Dear colleague,

The variational coupled-cluster (VCC) energy cannot fall below the full configuration-interaction (FCI) energy, and for $N$ identical noninteracting atoms it is $N$ times that of one atom. The second property is what I shall call size extensivity. I will prove both, then solve a model of $N$ distant beryllium atoms in which you can check each step by hand and see that configuration interaction with double excitations (CID) has the bound but lacks the scaling.

**The general statement**

Let $H$ be a Hermitian Hamiltonian in a finite space of many-electron states, with lowest eigenvalue $E_{\rm FCI}$. Let $|\Phi\rangle$ be the normalised Hartree–Fock determinant, with energy $E_{\rm HF}$. The cluster operator $T$ is a linear combination of a chosen set of excitations from occupied to empty orbitals; its coefficients are the amplitudes. Define

$$E[T]=\frac{\langle\Phi|e^{T^\dagger}He^{T}|\Phi\rangle}{\langle\Phi|e^{T^\dagger}e^{T}|\Phi\rangle},\qquad E_{\rm VCC}=\inf_T E[T]. \tag{1}$$

Every positive power of $T$ takes $|\Phi\rangle$ into states orthogonal to it, so $\langle\Phi|e^T|\Phi\rangle=1$ and the trial state cannot vanish. The Rayleigh–Ritz principle then gives $E[T]\ge E_{\rm FCI}$ for any amplitudes. The choice $T=0$ is allowed and gives $E_{\rm HF}$. Hence

$$E_{\rm FCI}\le E_{\rm VCC}\le E_{\rm HF}. \tag{2}$$

Now take noninteracting fragments, each with a fixed number of electrons in its own orbitals, orthogonal to those of the others. The premises are that $H=\sum_i H_i$, that $|\Phi\rangle$ is the antisymmetrised product of fragment determinants $|\Phi_i\rangle$, and that $T=\sum_i T_i$, with $H_i$ and $T_i$ acting within fragment $i$. Operators of different fragments commute, because each term contains an even number of fermion operators. Therefore $e^T=\prod_i e^{T_i}$, and the trial state is a product of the states $|\psi_i\rangle=e^{T_i}|\Phi_i\rangle$. With $n_i=\langle\psi_i|\psi_i\rangle$,

$$E[T]=\frac{\sum_i\langle\psi_i|H_i|\psi_i\rangle\prod_{j\ne i}n_j}{\prod_j n_j}=\sum_i\frac{\langle\psi_i|H_i|\psi_i\rangle}{n_i}. \tag{3}$$

Each term has its own amplitudes and is minimised separately. For identical fragments, $E_{\rm VCC}(N)=N\,E_{\rm VCC}(1)$.

**Two states per beryllium atom**

Freeze each $1s^2$ core and give the two valence electrons the real orthonormal orbitals $2s$, $2p_x$, $2p_y$, $2p_z$. Take the atoms so far apart that we set their interactions to zero. The configuration $2s^2$ is a $^1S$ state, $2s2p$ gives $^1P$ and $^3P$, and $2p^2$ gives $^1S$, $^1D$ and $^3P$. The atomic Hamiltonian conserves orbital angular momentum and spin, so it couples the Hartree–Fock state $|0\rangle=|2s^2\rangle$ to one other state, $|1\rangle=|2p^2\,{}^1S\rangle=\tau|0\rangle$. In terms of creation and annihilation operators for spins $\alpha$ and $\beta$,

$$\tau=\frac1{\sqrt3}\sum_{q=x,y,z}a^\dagger_{q\alpha}a^\dagger_{q\beta}\,a_{s\beta}a_{s\alpha}.$$

This double excitation empties the $2s$ orbital, so $\tau^2=0$. Our model space consists of the $2^N$ products of $|0\rangle$ and $|1\rangle$, and FCI means diagonalisation in that space.

By the Slater–Condon rules, each of the three determinants in $|1\rangle$ couples to $|0\rangle$ through the positive $2s$–$2p$ exchange integral $K_{sp}$. The total coupling is $K=3K_{sp}/\sqrt3=\sqrt3\,K_{sp}$. Put the zero of energy at $E_{\rm HF}$, and write the diagonal energy of $|1\rangle$ as $2\Delta$, with $\Delta>0$. In the basis $|0\rangle,|1\rangle$ each atom then has

$$h=\begin{pmatrix}0&K\\K&2\Delta\end{pmatrix},\qquad \tau=\begin{pmatrix}0&0\\1&0\end{pmatrix}.$$

The eigenvalues of $h$ are $\Delta\pm R$, where $R=\sqrt{\Delta^2+K^2}$. Eigenvalues of independent atoms add, so $E_{\rm FCI}=N(\Delta-R)$.

**The variational solution**

The double excitations in this space are the $N$ operators $\tau_i$, so we take $T=\sum_i t_i\tau_i$ with real amplitudes. Since $e^{t\tau}=1+t\tau$, atom $i$ is in the state $|0\rangle+t_i|1\rangle$, with squared norm $1+t_i^2$. Equation (3) becomes

$$E[T]=\sum_i\varepsilon(t_i),\qquad \varepsilon(t)=\frac{2Kt+2\Delta t^2}{1+t^2}, \tag{4}$$

which is $N\varepsilon(t)$ for equal amplitudes. The derivative is

$$\frac{d\varepsilon}{dt}=\frac{2\,(K+2\Delta t-Kt^2)}{(1+t^2)^2}, \tag{5}$$

and it vanishes at $t=(\Delta\pm R)/K$. Call the negative root $t_*=(\Delta-R)/K$. Completing the square gives

$$\varepsilon(t)=\Delta-R+\frac{(R+\Delta)(t-t_*)^2}{1+t^2}. \tag{6}$$

The last term is nonnegative and vanishes at $t_*$, which is therefore the global minimum:

$$E_{\rm VCC}=N\left(\Delta-\sqrt{\Delta^2+K^2}\right)=E_{\rm FCI}<E_{\rm HF}=0. \tag{7}$$

Compare this with the general statement. Equation (4) is the factorisation (3), and equation (6) displays the lower bound of (2) for every amplitude. That bound is reached here because $|0\rangle+t|1\rangle$ can be made proportional to the atomic ground state. It follows that adding amplitudes which connect different atoms cannot lower the model's energy further. The proofs of (2) and (3) made no use of this property, so they also cover fragments whose ground states the chosen excitations cannot reach.

**What the expectation value contributes**

Projected coupled-cluster theory replaces (1) by a Lagrangian with multipliers $\lambda$. For equal amplitudes and multipliers on all atoms it is

$$L=N\langle0|(1+\lambda\tau^\dagger)e^{-t\tau}h\,e^{t\tau}|0\rangle=N\left[Kt+\lambda\,(K+2\Delta t-Kt^2)\right].$$

Stationarity in $\lambda$ gives the quadratic that appears in (5), and at $t_*$ we find $L=NKt_*=E_{\rm FCI}$. At any $t$ that is not a root, however, $L$ is linear in $\lambda$ with nonzero slope and has no lower bound. Both functionals are proportional to $N$, but the bound at arbitrary amplitudes belongs to the expectation value (1).

**Doubles CI on the same atoms**

CID uses the linear trial state $(1+T)|\Phi\rangle$, in the space of $|\Phi\rangle$ and the $N$ states $\tau_i|\Phi\rangle$. Each of the latter has energy $2\Delta$, couples to $|\Phi\rangle$ through $K$, and has no coupling to the others. Their normalised symmetric sum, $N^{-1/2}\sum_i\tau_i|\Phi\rangle$, couples to $|\Phi\rangle$ through $\sqrt N K$, while the $N-1$ combinations orthogonal to it decouple. What remains is the matrix $h$ with $K$ replaced by $\sqrt N K$, so

$$E_{\rm CID}=\Delta-\sqrt{\Delta^2+NK^2}. \tag{8}$$

The difference from (7) is $E_{\rm CID}-E_{\rm VCC}=[NR-(N-1)\Delta]-\sqrt{\Delta^2+NK^2}$. The bracket and the square root are both positive, and their squares differ by $N(N-1)(R-\Delta)^2$. CID therefore agrees with VCC for one atom and lies above it for $N\ge2$. As $N\to\infty$, $E_{\rm CID}/\sqrt N\to-K$, so the CID correlation energy per atom tends to zero.

The missing states are those with several atoms excited at once. The exponential gives each product with $m$ excited atoms the coefficient $t_*^m$, whereas CID keeps $m=0$ and $m=1$. The fraction of the ground state's squared norm that lies in the CID space is thus

$$W=\frac{1+Nt_*^2}{(1+t_*^2)^N},$$

which tends to zero with increasing $N$.

**Numbers**

Take the assumed model parameters $\Delta$ = 5 eV and $K_{sp}$ = 2 eV; the results below belong to this model and are not data for real beryllium. They give $K$ = 3.46 eV, $t_*$ = −0.313 and a correlation energy of −1.083 eV per atom.

Dividing (7) and (8) by $N$ gives the correlation energies per atom, plotted here against $N$ for $\Delta$ = 5 eV and $K_{sp}$ = 2 eV. The VCC energy stays at the FCI value for every $N$. The CID energy agrees with it for one atom and never falls below it, but rises towards the Hartree–Fock zero as atoms are added: it keeps the bound and loses the scaling.

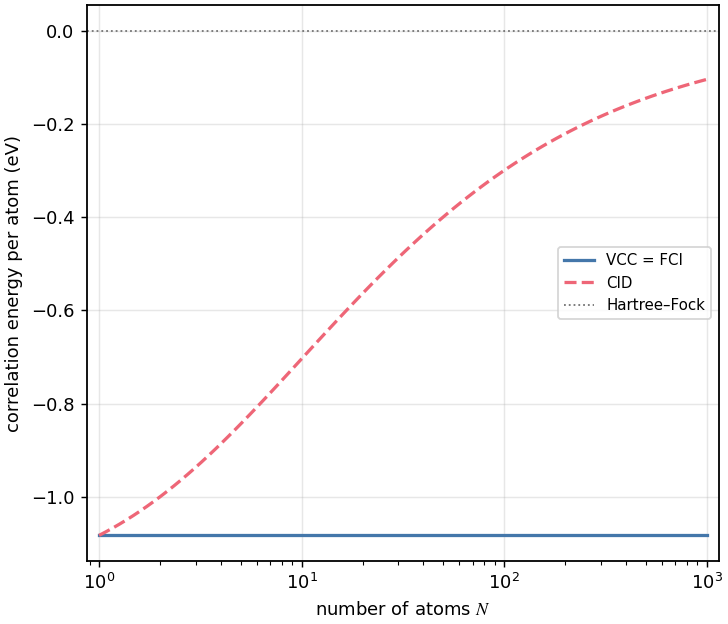

| $N$ | $E_{\rm VCC}=E_{\rm FCI}$ (eV) | $E_{\rm CID}$ (eV) | $E_{\rm CID}/E_{\rm FCI}$ | $W$ |
|---|---|---|---|---|
| 1 | -1.083 | -1.083 | 1 | 1 |
| 2 | -2.166 | -2.000 | 0.924 | 0.992 |
| 10 | -10.83 | -7.04 | 0.650 | 0.778 |
| 100 | -108.3 | -30.0 | 0.277 | 9.64 × 10⁻⁴ |

To see the bound at work, spoil the amplitude by setting $t$ equal to 1.2 times $t_*$. Equation (4) gives −1.045 eV per atom, between the FCI and Hartree–Fock values. The projected energy $Kt$, which is $L/N$ at $\lambda=0$, gives −1.299 eV per atom, below FCI.

Finally, suppose you form an interaction energy as $E(2)-2E(1)$ for two of these distant atoms. CID returns 0.166 eV, although the Hamiltonian contains no interaction between them. VCC returns zero, and by (4) it does so even with the spoiled amplitude, provided you use the same amplitude for the single atom and for each atom of the pair.